Replacing one correlation functional by another changes the equilibrium density of a simple metal only through the density dependence of the energy difference. We minimised the energy of stabilized jellium, a model metal with uniform electron density and empty-core ions of valence $z$, first with PW92 correlation and then with LYP, keeping the ion cores fixed. The density is given by $r_s$, the radius of the sphere holding one electron, to which the lattice constant is proportional. At equal $r_{s0}$, the expansion depends clearly on valence (Fig. 1a); multiplied by the bulk modulus, it no longer does (Fig. 1b).

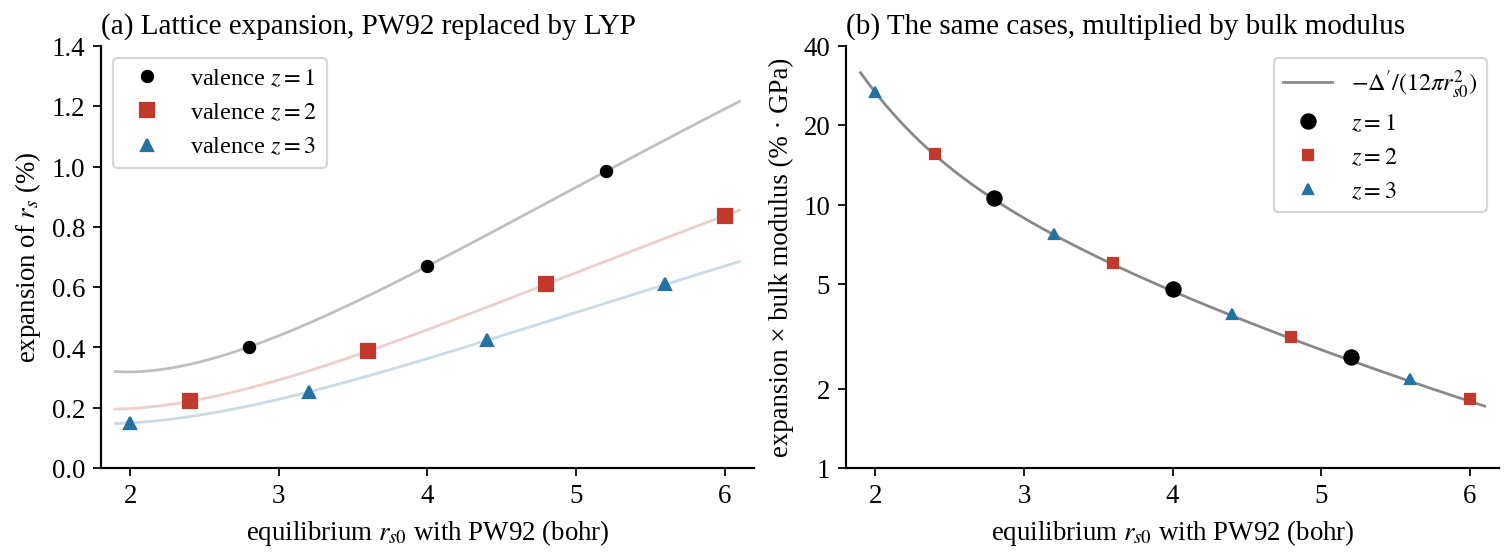

**Figure 1.** Response of stabilized jellium to the replacement of PW92 by LYP correlation. (a) Relative increase of the equilibrium $r_s$, from direct minimisation; pale lines show the same calculation for continuously varied $r_{s0}$. (b) The marked cases multiplied by their PW92 bulk modulus, on a logarithmic scale. Grey line: first-order law, with $\Delta' = d(e_c^{\rm LYP}-e_c^{\rm PW92})/dr_s$ taken at $r_{s0}$ and $e_c$ the correlation energy per electron of the uniform gas.

The collapse has a mechanical origin. The change of functional acts as an extra pressure $p=-\Delta'/(4\pi r_{s0}^2)$, set by the electron density alone, and a solid of bulk modulus $B$ answers with a linear strain $p/(3B)$. The grey line is therefore one third of this pressure. Valence enters only through the stiffness, so the vertical order of the three lines in (a) is the reverse order of $B$. The panels also show how strongly stiffness varies with density. From the first black circle to the last, the product in (b) falls by a factor of four while the expansion in (a) rises about 2.5-fold; $B$ must fall about tenfold. The pressure weakens towards low density, but the metal softens faster.

To treat a new case, one needs only $r_{s0}$ and $B$. Consider a divalent model metal with $r_{s0}=3$ bohr and $B=31$ GPa, which is not among the marked points. The height of the grey line at 3 bohr, divided by 31 GPa, gives an expansion just below 0.3 %, and the red line in (a) passes through the same value. The law is of first order in the functional difference; the directly minimised points agree with it to about 3 % over the range drawn. With the bulk modulus of a real crystal, it estimates only the uniform-gas share of the expansion: density gradients, absent from the bulk of this model, also act on the lattice constant.